\section*{Thermal-stability bound from a bake without failures}

\subsection*{Problem}

I write a known pattern into a 1~kbit magnetic memory array of $N=1024$ cells, hold it for one week ($t=6.048 \times 10^{5}\,\mathrm{s}$) at $85\,^{\circ}\mathrm{C}$ ($T=358.15\,\mathrm{K}$) without field or current, and read it back. No cell is found reversed. I work at the confidence level $1-a$ with $a=0.05$.

In my model each cell has two states, separated by a barrier $E_b$ that is the same from either side. The thermal stability factor is $\Delta=E_b/(k_BT)$. A cell leaves its present state with a probability per unit time that is independent of its past and follows the N\'eel--Arrhenius law,
\begin{equation}
r=f_0\,e^{-\Delta}.
\label{eq:rate}
\end{equation}
The attempt rate $f_0$ is the prefactor of the one-way rate, so the mean dwell time in a state is $1/r$. I assume $f_0=1.0 \times 10^{9}\,\mathrm{s^{-1}}$; results that depend on this value belong to the model. The cells are identical and independent, writing and reading are free of errors, and no reversal occurs during heating or cooling.

\begin{enumerate}
\item[(a)] Neglecting back-switching, find the lower confidence bound on $\Delta$ and on $E_b$ at the bake temperature.
\item[(b)] Find the change in the bound when a cell can reverse and return unnoticed.
\item[(c)] The target is a probability of at most $p_*=1.0 \times 10^{-6}$ that a given cell reverses at least once in ten years ($t_s=3.156 \times 10^{8}\,\mathrm{s}$) at the same temperature. Does the bake establish this?
\item[(d)] Taking $E_b$ and $f_0$ to be independent of temperature, find the temperature at which a clean one-week bake of this array would establish the target. How stable must the cells be to pass that bake with probability $w=0.9$?
\item[(e)] What remains of the bound if the cells have different barriers?
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The bound.}
Let $S(t)$ be the probability that one cell has not reversed up to time $t$. A surviving cell reverses in the next interval $dt$ with probability $r\,dt$, so
\begin{equation}
\frac{dS}{dt}=-rS,\qquad S(0)=1,\qquad S(t)=e^{-rt}.
\end{equation}
With back-switching neglected, a clean final read means that all $N$ cells survived. Their probabilities multiply because they are independent:
\begin{equation}
P_0(\Delta)=S^N=\exp\!\left(-Nf_0t\,e^{-\Delta}\right).
\label{eq:P0}
\end{equation}
This probability rises monotonically with $\Delta$. I define $\Delta_L$ by $P_0(\Delta_L)=a$ and adopt the rule of announcing $\Delta\ge\Delta_L$ if the bake is clean, and nothing otherwise.

If the true $\Delta$ lies below $\Delta_L$, the rule makes a false announcement with probability $P_0(\Delta)<a$. If it lies at or above $\Delta_L$, the announcement is true whenever it is made. The chance of a false announcement is therefore below $a$ for every $\Delta$. This statement about repeated bakes at fixed $\Delta$ is what I mean by confidence $1-a$.

Taking the logarithm of $P_0(\Delta_L)=a$ gives $Nf_0t\,e^{-\Delta_L}=\ln(1/a)$. The rate thus has the upper bound
\begin{equation}
r\le r_U=\frac{\ln(1/a)}{Nt},
\label{eq:rU}
\end{equation}
and by Eq.~\eqref{eq:rate} the stability has the lower bound
\begin{equation}
\boxed{\;\Delta\ge\Delta_L=\ln\frac{Nf_0t}{\ln(1/a)}\;}
\label{eq:bound}
\end{equation}

With $\ln(1/a)=2.996$ and the exposure $Nt=6.193 \times 10^{8}\,\mathrm{s}$, I obtain $r_U=4.84 \times 10^{-9}\,\mathrm{s^{-1}}$, which means a mean dwell time of at least $6.55$ years. In Eq.~\eqref{eq:bound} the seconds cancel:
\begin{equation}
\Delta_L=\ln\frac{(1.0 \times 10^{9}\,\mathrm{s^{-1}})(6.193 \times 10^{8}\,\mathrm{s})}{2.996}
=\ln\left(2.07 \times 10^{17}\right)=39.87.
\end{equation}
Since $k_BT=30.86\,\mathrm{meV}$, the barrier at the bake temperature satisfies
\begin{equation}
E_b\ge k_BT\,\Delta_L=1.23\,\mathrm{eV}.
\end{equation}
A factor of ten in the assumed $f_0$ shifts $\Delta_L$ by $\ln 10=2.30$, whereas $r_U$ does not contain $f_0$.

\paragraph{(b) Back-switching.}
A cell that has reversed an even number of times reads correctly. Let $q(t)$ be the probability that a cell is in the wrong state. Both directions have the rate $r$, so
\begin{equation}
\frac{dq}{dt}=r(1-q)-rq,\qquad q(0)=0,\qquad q(t)=\frac{1-e^{-2rt}}{2}.
\label{eq:q}
\end{equation}
A clean read now has probability $(1-q)^N$, which again rises with $\Delta$, so the same rule applies. I set this probability equal to $a$ and write $\epsilon=\ln(1/a)/N=r_Ut$. Then $1-q=e^{-\epsilon}$, and the new limit $r_U'$ on the rate is given by
\begin{equation}
r_U't=-\frac12\ln\left(2e^{-\epsilon}-1\right)=\epsilon+\frac{\epsilon^2}{2}+O(\epsilon^3).
\label{eq:rback}
\end{equation}
This solution exists for $\epsilon<\ln2$. The corresponding bound $\Delta_L'=\ln(f_0/r_U')$ lies below $\Delta_L$ by
\begin{equation}
\Delta_L-\Delta_L'=\ln\frac{r_U'}{r_U}=\frac{\epsilon}{2}+O(\epsilon^2).
\end{equation}
For identical cells, the condition for neglecting back-switching is therefore $N\gg\ln(1/a)$. Here $\epsilon=0.00293$, and the unexpanded form of Eq.~\eqref{eq:rback} gives a shift of $0.00147$. That is less than one part in ten thousand of $\Delta_L$, so I keep Eq.~\eqref{eq:bound} in parts (c) and (d).

\paragraph{(c) The ten-year target.}
The probability of at least one reversal in the service time is $p=1-e^{-rt_s}$. The target $p\le p_*$ requires
\begin{equation}
r\le r_*=\frac{-\ln(1-p_*)}{t_s}=3.17 \times 10^{-15}\,\mathrm{s^{-1}},
\qquad
\Delta\ge\Delta_*=\ln\frac{f_0}{r_*}=54.11.
\end{equation}
What the bake supplies, through Eq.~\eqref{eq:rU}, is
\begin{equation}
p\le1-e^{-r_Ut_s}=1-a^{t_s/(Nt)}=0.783.
\end{equation}
The bake does not establish the target. It does not refute it either, because a clean bake sets no upper limit on $\Delta$. The gap between the required and the demonstrated stability is
\begin{equation}
\Delta_*-\Delta_L=\ln\frac{r_U}{r_*}=14.24,
\end{equation}
in which $f_0$ has cancelled. To close it at this temperature I would have to increase $Nt$ by the factor $r_U/r_*=1.53 \times 10^{6}$, for instance by baking $1.56 \times 10^{9}$ cells for one week without a failure.

\paragraph{(d) A hotter bake.}
With constant $f_0$, Eq.~\eqref{eq:bound} contains no temperature. A clean week at $T_h$ therefore gives $\Delta(T_h)\ge\Delta_L$ with the same $\Delta_L$. With constant $E_b$ I have $\Delta(T)=\Delta(T_h)\,T_h/T$, so the target is established when $\Delta_LT_h/T$ reaches $\Delta_*$:
\begin{equation}
T_h=T\,\frac{\Delta_*}{\Delta_L}
=358.15\,\mathrm{K}\times\frac{54.11}{39.87}
=486\,\mathrm{K},
\end{equation}
or $213\,^{\circ}\mathrm{C}$ in this model.

Cells that just meet the target pass this bake with probability $a$. To find the stability that passes with probability $w$, I set $P_0=w$ in Eq.~\eqref{eq:P0} and subtract Eq.~\eqref{eq:bound}:
\begin{equation}
\Delta(T_h)-\Delta_L=\ln\frac{\ln(1/a)}{\ln(1/w)}=3.35.
\end{equation}
Multiplying $\Delta(T_h)$ by $T_h/T$, I find that the cells need $\Delta=58.7$ at $85\,^{\circ}\mathrm{C}$, which is a barrier of $1.81\,\mathrm{eV}$.

Compared with a week at $T=358.15\,\mathrm{K}$, a week at $T_h=486\,\mathrm{K}$ is passed only by much more stable cells, as the figure shows by plotting $P_0$ for both bakes against the stability at $T$, with $N=1024$ and the assumed $f_0$. The cooler bake reaches $P_0=a=0.05$ at $\Delta_L=39.87$ and is passed almost surely even by cells well short of the target. The hotter bake reaches $a$ only at $\Delta_*=54.11$ and rises to $w=0.9$ at $\Delta=58.7$.

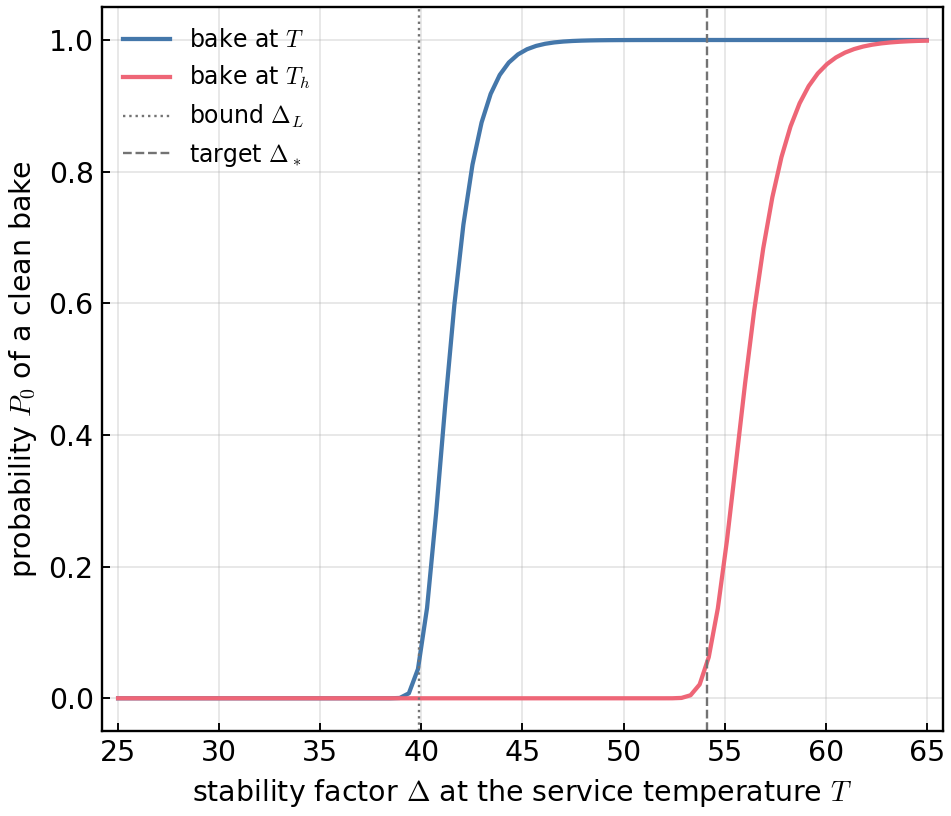

\paragraph{(e) Unequal cells.}
I return to the original bake and give cell $i$ its own stability $\Delta_i$, keeping independence and a common $f_0$. For this part I suppose that the cells are monitored throughout and that no reversal is recorded. The product of the survival probabilities is Eq.~\eqref{eq:P0} with $\Delta$ replaced by
\begin{equation}
\Delta_{\mathrm{eff}}=-\ln\left(\frac1N\sum_{i=1}^{N}e^{-\Delta_i}\right),
\end{equation}
so the bake gives $\Delta_{\mathrm{eff}}\ge\Delta_L$. The exponential is convex, and Jensen's inequality makes the arithmetic mean of the $\Delta_i$ at least $\Delta_{\mathrm{eff}}$. The mean stability therefore obeys the same bound. For the weakest cell, $e^{-\Delta_{\min}}$ is one term of the sum and cannot exceed $Ne^{-\Delta_{\mathrm{eff}}}$. At the same confidence,
\begin{equation}
\Delta_{\min}\ge\Delta_L-\ln N=\ln\frac{f_0t}{\ln(1/a)}=32.94.
\end{equation}

This last bound needs the monitoring. By Eq.~\eqref{eq:q}, a cell reads correctly at the end with probability above $1/2$ however large its rate. An array with one arbitrarily weak cell then passes the final read with a probability that tends to $1-q>1/2>a$ as the other cells are made more stable, so a single final read cannot exclude such a cell at confidence $1-a$.